Dear colleague,

Take a model NV ensemble, resonant with a cavity, whose spin line is a q-Gaussian of full width at half maximum w/2π = 9 MHz. How does the full width Γ of each polariton respond if you make one of these changes?

(a) Double the number of spins, with the same line and single-spin couplings.
(b) Broaden the line to 12 MHz.
(c) Halve the cavity width.
(d) Make the line Lorentzian, with the same w.

I assume q = 3/2, collective coupling G/2π = 60 MHz, cavity full width κ/2π = 0.8 MHz and single-spin full width γ/2π = 0.02 MHz. Excitation is weak, G² = Σg_j², and the couplings g_j are independent of spin frequency. The normalised density ρ(ω) is centred on the cavity frequency, which is the zero of ω.

THE RESULT

Amplitudes varying as exp(−izt) require

z + iκ/2 = G² S(z + iγ/2), S(ζ) = ∫ρ(ω)dω/(ζ − ω),

with S continued from the upper half-plane and Γ = −2 Im z. For x ≫ w, both lines give S ≈ 1/x − iπρ(x). Setting z = G + δ and keeping leading terms gives 2δ = −i[κ/2 + γ/2 + πG²ρ(G)], hence

Γ = [κ + γ + E]/2, E = 2πG²ρ(G).

BY REASONING

For q = 3/2,

ρ(ω) = (2s³/π)/(ω² + s²)², s = w/[2√(√2 − 1)].

Its tail falls as 1/ω⁴, so E ≈ 4s³/G² when G ≫ s.

(a) G² doubles and E roughly halves: Γ falls.
(b) E grows by roughly (w′/w)³ = 2.37, where w′ is the new width: Γ rises.
(c) E stays put: Γ falls by κ/4.
(d) The tail becomes w/(2πω²), which cancels the factor G². E tends to w and protection is lost: Γ rises.

BY CALCULATION

The q-Gaussian has E = 4s³G²/(G² + s²)². As a check I also solve the pole condition without expanding it. Here S(ζ) = (ζ + 2is)/(ζ + is)², which makes the condition a cubic. One root is imaginary, z = −i(γ/2 + 2s − v), with

G²v = [2s − v − (κ − γ)/2](s − v)².

The three values of −Im z add up to κ/2 + γ + 2s. The two polaritons share what the imaginary root leaves, so Γ = (κ + γ)/2 + v. For the Lorentzian the condition is quadratic and gives Γ = (κ + γ + w)/2.

Γ/2π in MHz, from ρ(G) and then from the pole:

Start: 0.595; 0.583
(a) Twice the spins: 0.504; 0.499
(b) Broader line: 0.839; 0.805
(c) Half of κ: 0.395; 0.386
(d) Lorentzian: 4.88; 4.91

By the ρ(G) formula, the changes are a fall of 0.0912 MHz in (a), a rise of 0.244 MHz in (b), a fall of 0.200 MHz in (c) and a rise of 4.29 MHz in (d). The pole confirms all four signs.

Adding spins therefore narrows the q-Gaussian polaritons towards (κ + γ)/2. After change (d) it no longer helps, because the Lorentzian pole width does not contain G.

How far can a stronger collective coupling narrow the polaritons for each line shape? The plot shows Γ/2π from the pole condition against G/2π, with w/2π = 9 MHz, κ/2π = 0.8 MHz and γ/2π = 0.02 MHz held fixed. The q-Gaussian width falls steeply at first and then levels off towards (κ + γ)/2, which is 0.41 MHz, while the Lorentzian width stays at 4.91 MHz throughout.

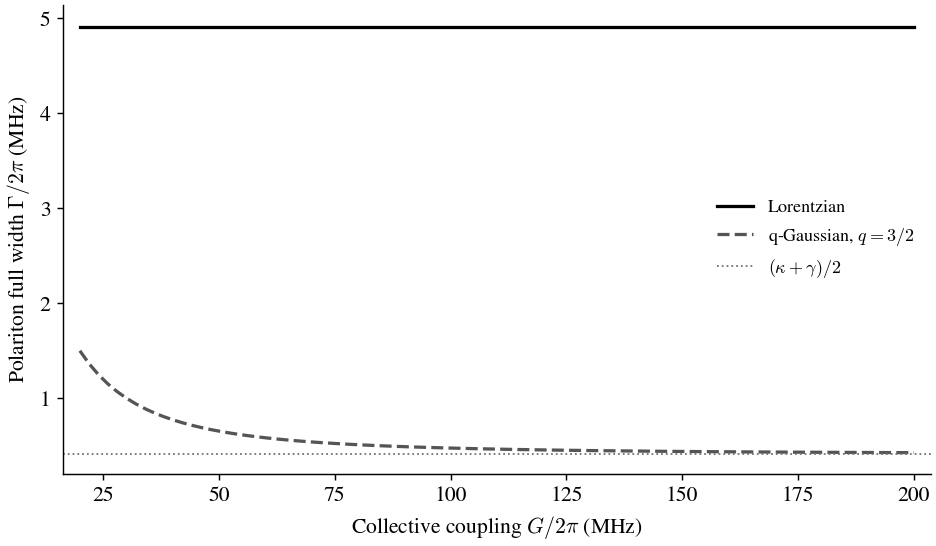

